# The Lieb–Narnhofer lower bound for point ions in jellium

## Statement

Let $N$ point ions, each of charge $Ze$, occupy distinct positions $\mathbf r_1,\dots,\mathbf r_N$ in a rigid, uniform background of charge density $-Zen$. The interaction is electrostatic. In SI units define

$$\kappa=\frac{Z^2e^2}{4\pi\varepsilon_0},\qquad a\equiv r_{\rm ws}=\left(\frac{3}{4\pi n}\right)^{1/3},$$

where $a$ is the Wigner–Seitz radius. In Gaussian units $\kappa=Z^2e^2$. Two neutral geometries are covered.

- **Periodic.** A cell of any shape and of volume $V=N/n$ is repeated on a Bravais lattice. The potential is taken to be periodic, so that the mean electric field vanishes, and $E$ is the energy per cell.
- **Finite.** The background fills a bounded region $\Omega$ of volume $N/n$, with vacuum outside. The ions may lie anywhere, and $E$ is the total energy.

In both geometries $E$ contains the ion–ion, ion–background and background–background energies. The infinite self-energy of each point charge is excluded.

**Theorem (Lieb and Narnhofer).** For every $N$ and every configuration,

$$\boxed{\;\frac EN\;\ge\;-\frac{9}{10}\,\frac{\kappa}{a}\;}\tag{1}$$

The body-centred cubic (bcc) lattice has $E/N$ equal to −0.89593 in units of $\kappa/a$, which is within half a percent of the bound.

The proof replaces each ion by a uniformly charged ball of radius $R$. The energy then separates into non-negative terms and a term independent of the configuration. Dropping the former gives a bound for each $R$, and the choice $R=a$ gives (1).

## Proof for the periodic geometry

### 1. The energy of a cell

Let $\mathbf L$ denote the lattice vectors and $\mathbf G$ the reciprocal vectors, with $\mathbf G\cdot\mathbf L$ a multiple of $2\pi$. Fourier transforms are defined by $\hat f(\mathbf k)=\int f(\mathbf r)\exp(-i\mathbf k\cdot\mathbf r)\,d^3r$, so that $1/r$ has the transform $4\pi/k^2$.

One ion, its periodic images and its share of the background produce the potential $Ze\,v(\mathbf r)/4\pi\varepsilon_0$, where

$$\nabla^2v=-4\pi\Big[\sum_{\mathbf L}\delta(\mathbf r+\mathbf L)-\frac1V\Big].$$

The periodic solution with zero cell average has the Fourier series

$$v(\mathbf r)=\frac{4\pi}{V}\sum_{\mathbf G\ne0}\frac{\exp(i\mathbf G\cdot\mathbf r)}{G^2}.$$

The energy is half the cell integral of charge density times potential. The uniform background contributes nothing to this integral, because $v$ averages to zero. Removing the bare $1/r$ potential of each ion at its own position leaves

$$E=\frac\kappa2\sum_{j\ne l}v(\mathbf r_{jl})+\frac{N\kappa}{2}\,\xi,\qquad \xi=\lim_{r\to0}\Big[v(\mathbf r)-\frac1r\Big],\tag{2}$$

with $\mathbf r_{jl}=\mathbf r_j-\mathbf r_l$.

### 2. Ewald splitting with a spherical cloud

Let $\sigma(r)$ be a spherical cloud of unit integral, either a uniform ball or a Gaussian. Its transform $s(k)$ is real, and $s(0)=1$. Two such clouds with centres a distance $r$ apart have the Coulomb interaction

$$w(r)=\iint\frac{\sigma(r')\,\sigma(r'')}{|\mathbf r+\mathbf r'-\mathbf r''|}\,d^3r'\,d^3r''.$$

By the convolution theorem $\hat w=4\pi s^2/k^2$. The difference between the point and cloud interactions is

$$u(r)=\frac1r-w(r),\qquad \hat u(k)=\frac{4\pi\,[1-s(k)^2]}{k^2}\quad(k\neq0).$$

For both clouds $u$ is integrable, as the explicit forms below show, and $\hat u(0)=\int u\,d^3r$.

The periodic function $\sum_{\mathbf L}u(|\mathbf r+\mathbf L|)$ has the Fourier coefficients $\hat u(G)/V$, including the one at $\mathbf G=0$. Comparison of coefficients therefore gives

$$v(\mathbf r)=\sum_{\mathbf L}u(|\mathbf r+\mathbf L|)-\frac{\hat u(0)}{V}+\frac{4\pi}{V}\sum_{\mathbf G\ne0}\frac{s(G)^2}{G^2}\exp(i\mathbf G\cdot\mathbf r).\tag{3}$$

The reciprocal series converges absolutely, since $s$ falls at least as fast as $k^{-2}$, and so it is continuous at $\mathbf r=0$. In the $\mathbf L=0$ term, $u(r)-1/r$ tends to $-w(0)$. Hence

$$\xi=\sum_{\mathbf L\ne0}u(L)-w(0)-\frac{\hat u(0)}{V}+\frac{4\pi}{V}\sum_{\mathbf G\ne0}\frac{s(G)^2}{G^2}.\tag{4}$$

Insert (3) and (4) into (2). The constant $-\hat u(0)/V$ occurs in $N(N-1)$ pair terms and $N$ self terms, which add up to $-Nn\,\hat u(0)$. The reciprocal pair and self terms combine into $|\rho_{\mathbf G}|^2$, where $\rho_{\mathbf G}=\sum_j\exp(-i\mathbf G\cdot\mathbf r_j)$. The result is the identity

$$E=A+B-\frac{N\kappa}{2}\big[w(0)+n\,\hat u(0)\big],\tag{5}$$

$$A=\frac\kappa2{\sum_{j,l,\mathbf L}}'u(|\mathbf r_{jl}+\mathbf L|),\qquad B=\frac{2\pi\kappa}{V}\sum_{\mathbf G\ne0}\frac{s(G)^2\,|\rho_{\mathbf G}|^2}{G^2}.$$

The prime omits the terms that have both $j=l$ and $\mathbf L=0$. The quantity $B$ is the Coulomb energy of the smeared ions together with the background. Each of its terms is non-negative, so $B\ge0$.

### 3. Uniform balls

Take $\sigma=3/(4\pi R^3)$ for $r\le R$ and zero outside. Its transform is

$$s(k)=\frac{3\,(\sin kR-kR\cos kR)}{(kR)^3}.$$

Newton's theorem states that a uniform spherical shell acts outside itself as a point charge at its centre, and that its potential is constant inside. Applied to each of two disjoint balls in turn, it gives $w=1/r$. Thus $u=0$ for $r\ge2R$.

For $r<2R$ put $x=r/R$. The function $w$ is the Coulomb potential of the convolution $\sigma*\sigma$, which equals the volume common to the two balls divided by $(4\pi R^3/3)^2$. The common volume consists of two caps:

$$2\pi\int_{r/2}^{R}(R^2-z^2)\,dz=\frac{4\pi R^3}{3}\Big(1-\frac{3x}{4}+\frac{x^3}{16}\Big).$$

Poisson's equation $\nabla^2w=-4\pi\,\sigma*\sigma$ then gives, for $0<r<2R$,

$$\nabla^2u=\frac{3}{R^3}\Big(1-\frac{3x}{4}+\frac{x^3}{16}\Big).$$

Write $u=h(x)/r$, so that $\nabla^2u=h''(x)/(R^2r)$ and

$$h''=3x-\frac94x^2+\frac{3}{16}x^4.$$

Because $\sigma*\sigma$ is bounded, $w$ and its slope are continuous at $r=2R$, which requires $h(2)=h'(2)=0$. Two integrations give

$$h(x)=1-\frac65x+\frac{x^3}{2}-\frac{3x^4}{16}+\frac{x^6}{160}=\frac{(2-x)^4\,(x^2+8x+10)}{160}.\tag{6}$$

The factored form is non-negative on $0\le x\le2$. Smearing therefore lowers the repulsion of overlapping balls and leaves that of disjoint balls unchanged, so $A\ge0$.

The two constants in (5) also follow from (6). Since $w=(1-h)/r$,

$$w(0)=-\frac{h'(0)}{R}=\frac{6}{5R},\qquad \hat u(0)=4\pi R^2\int_0^2x\,h(x)\,dx=\frac{4\pi R^2}{5}.$$

### 4. The best radius

With $n=3/(4\pi a^3)$, identity (5) becomes

$$\frac EN=\frac{A+B}{N}-\kappa f(R),\qquad f(R)=\frac{3}{5R}+\frac{3R^2}{10a^3}.\tag{7}$$

As $A$ and $B$ are non-negative, $E/N\ge-\kappa f(R)$ for every $R>0$. The strongest of these bounds belongs to the smallest $f$. The derivatives are

$$f'(R)=-\frac{3}{5R^2}+\frac{3R}{5a^3},\qquad f''(R)=\frac{6}{5R^3}+\frac{3}{5a^3}>0.$$

The minimum is therefore at $R=a$, where the charge density of a ball is equal and opposite to that of the background. There

$$f(a)=\frac{3}{5a}+\frac{3}{10a}=\frac{9}{10a},$$

which proves (1). At this radius, (7) also shows that the excess of any configuration over the bound is $(A+B)/N$ per ion.

## Proof for the finite geometry

Summing the shells of a ball of unit charge by Newton's theorem gives its potential: $\varphi(r)=(3R^2-r^2)/2R^3$ inside and $\varphi(r)=1/r$ outside. The difference from the point potential vanishes outside, and inside it is

$$\frac1r-\varphi(r)=\frac{(R-r)^2(2R+r)}{2R^3r}\ge0,\qquad\text{with}\qquad\int\Big(\frac1r-\varphi\Big)d^3r=\frac{2\pi R^2}{5}.\tag{8}$$

Let $W$ be the full Coulomb energy of the $N$ balls and the background, including the self-energy $\kappa w(0)/2=3\kappa/5R$ of each ball. It equals $\varepsilon_0/2$ times the integral of the squared electric field over all space, so $W\ge0$. The background–background energy is the same in $E$ and in $W$. Comparing the remaining terms gives

$$E=W+\kappa\sum_{j<l}u(r_{jl})-\frac{3N\kappa}{5R}-\kappa n\sum_j\int_\Omega\Big[\frac{1}{|\mathbf r-\mathbf r_j|}-\varphi(|\mathbf r-\mathbf r_j|)\Big]d^3r.$$

The first two terms are non-negative. By (8), each integrand in the last term is non-negative, so its integral over $\Omega$ is at most $2\pi R^2/5$. Since $2\pi nR^2/5=3R^2/10a^3$, it follows again that $E/N\ge-\kappa f(R)$, and $R=a$ gives (1).

## Consequence for thermal equilibrium

Treat the ions as classical particles in the periodic cell, in the canonical ensemble at temperature $T$. Define the coupling parameter $\Gamma=\kappa/(a\,k_BT)$. Inequality (1) then reads $E/k_BT\ge-\tfrac9{10}N\Gamma$ for each configuration, and it is preserved by averaging with any probability distribution. It also bounds the Boltzmann factor in the excess free energy,

$$F_{\rm ex}=-k_BT\,\ln\Big[V^{-N}\int\exp(-E/k_BT)\,d^3r_1\cdots d^3r_N\Big],$$

so that the bracket is at most $\exp(\tfrac9{10}N\Gamma)$. Hence

$$\frac{\langle E\rangle}{Nk_BT}\ge-\frac9{10}\Gamma,\qquad\frac{F_{\rm ex}}{Nk_BT}\ge-\frac9{10}\Gamma.\tag{9}$$

No premise about order was used, so (9) holds for fluid and crystal alike.

## Numerical illustration: the one-component plasma fluid

Take a classical model fluid with coupling $\Gamma$ = 175, charge number $Z$ = 1 and density $n$ = 10²² cm⁻³. Then $a$ = 0.288 nm, $\kappa/a$ = 5.00 eV and $T$ = 332 K. By (1), every configuration of the fluid has an energy of at least −4.50 eV per ion. By (9), the mean Coulomb energy and the excess free energy per ion are both at least −157.5 $k_BT$.

To measure how far the bound could be raised, compare it with the bcc lattice at the same density. Use (5) with the Gaussian cloud $\sigma\propto\exp(-2\eta^2r^2)$, where $\eta>0$ is a free parameter. For this cloud

$$s^2=\exp(-k^2/4\eta^2),\quad u=\frac{\operatorname{erfc}\eta r}{r},\quad w(0)=\frac{2\eta}{\sqrt\pi},\quad\hat u(0)=\frac{\pi}{\eta^2}.$$

With one ion per primitive cell, $|\rho_{\mathbf G}|=1$, and (5) becomes the Ewald formula

$$\frac{E}{N\kappa}=\frac12\sum_{\mathbf L\ne0}\frac{\operatorname{erfc}\eta L}{L}+2\pi n\sum_{\mathbf G\ne0}\frac{\exp(-G^2/4\eta^2)}{G^2}-\frac{\eta}{\sqrt\pi}-\frac{\pi n}{2\eta^2}.\tag{10}$$

The conventional bcc cube holds two ions and has the edge $b=(8\pi/3)^{1/3}a$. The first six shells of each lattice are:

| Lattice | Length | Values of $m$ | Vectors per shell |
|---|---|---|---|
| Direct | $(b/2)\sqrt m$ | 3, 4, 8, 11, 12, 16 | 8, 6, 12, 24, 8, 6 |
| Reciprocal | $(2\pi/b)\sqrt m$ | 2, 4, 6, 8, 10, 12 | 12, 6, 24, 12, 24, 8 |

With these shells, (10) gives $E/N$ = −0.895929 $\kappa/a$ at $\eta a$ = 1 and −0.895929 $\kappa/a$ at $\eta a$ = 1.25. This lies above the bound by 0.45 percent of the bound's magnitude.

Equation (7) with $R=a$ resolves the gap into its two parts. The eight nearest neighbours lie at $d$ = 1.759 $a$, and their balls overlap the central one. The next shell lies at 2.031 $a$, beyond the range $2a$ of $u$. Thus $A/N=4\kappa\,h(d/a)/d$, and the rest of the gap is $B/N$.

The ball radius $R$ is varied in the figure at fixed density: the bound $-\kappa f(R)$ peaks at $R=a$, where it equals $-\tfrac{9}{10}\,\kappa/a$ and lies only 0.0041 $\kappa/a$ below the bcc energy. The second curve adds the overlap term $A/N$ of the bcc lattice, so its remaining distance from the bcc line is the field term $B/N$. Small balls lose mainly the field term and large balls mainly the overlap term, while near $R=a$ both are small.

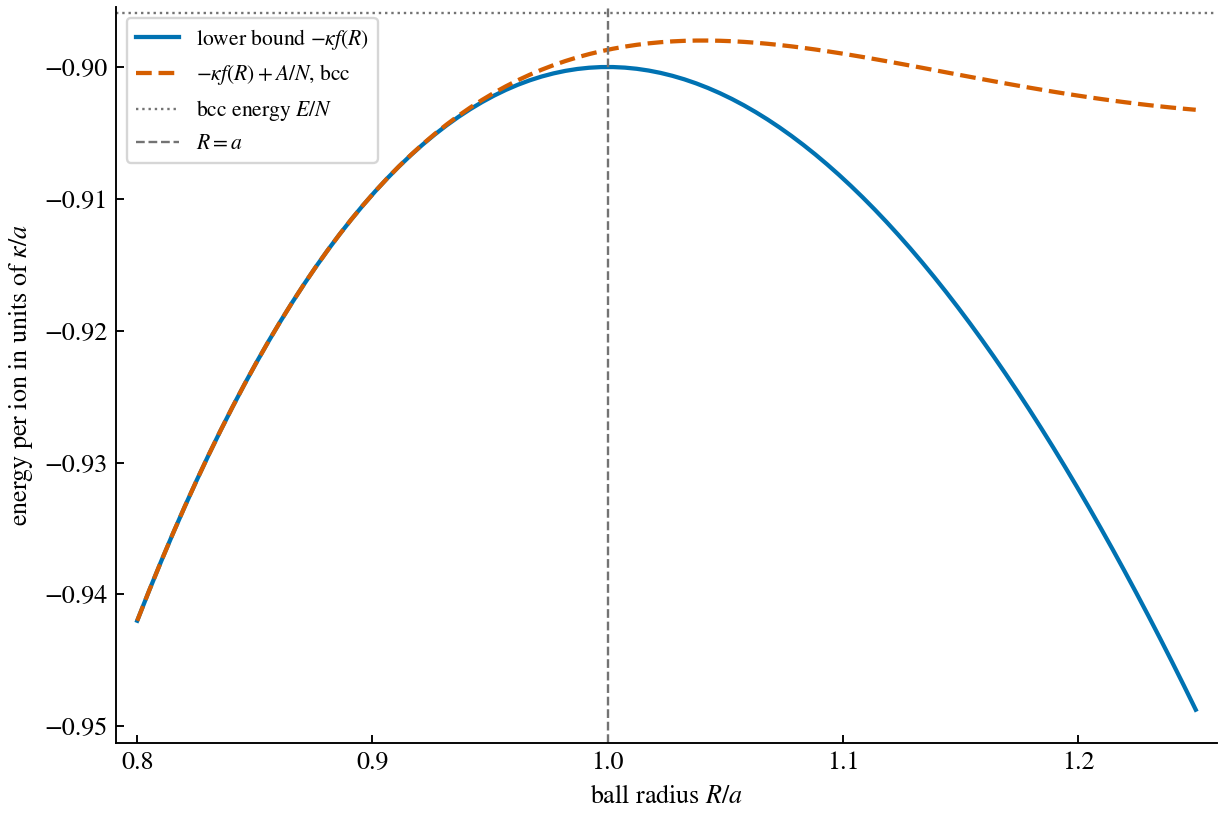

| Energy per ion | In units of $\kappa/a$ | In units of $k_BT$ |
|---|---|---|
| Lower bound (1) | $-9/10$ | -157.50 |
| Overlap term $A/N$, bcc | 0.00131 | 0.23 |
| Field term $B/N$, bcc | 0.00277 | 0.48 |
| Total, bcc | -0.89593 | -156.79 |

The infimum of $E/N$ over all periodic configurations lies between the first and last rows, so no bound valid for all of them can improve on (1) by as much as half a percent. At $\Gamma$ = 175, no configuration of the fluid can lie below the bcc lattice by more than 0.71 $k_BT$ per ion.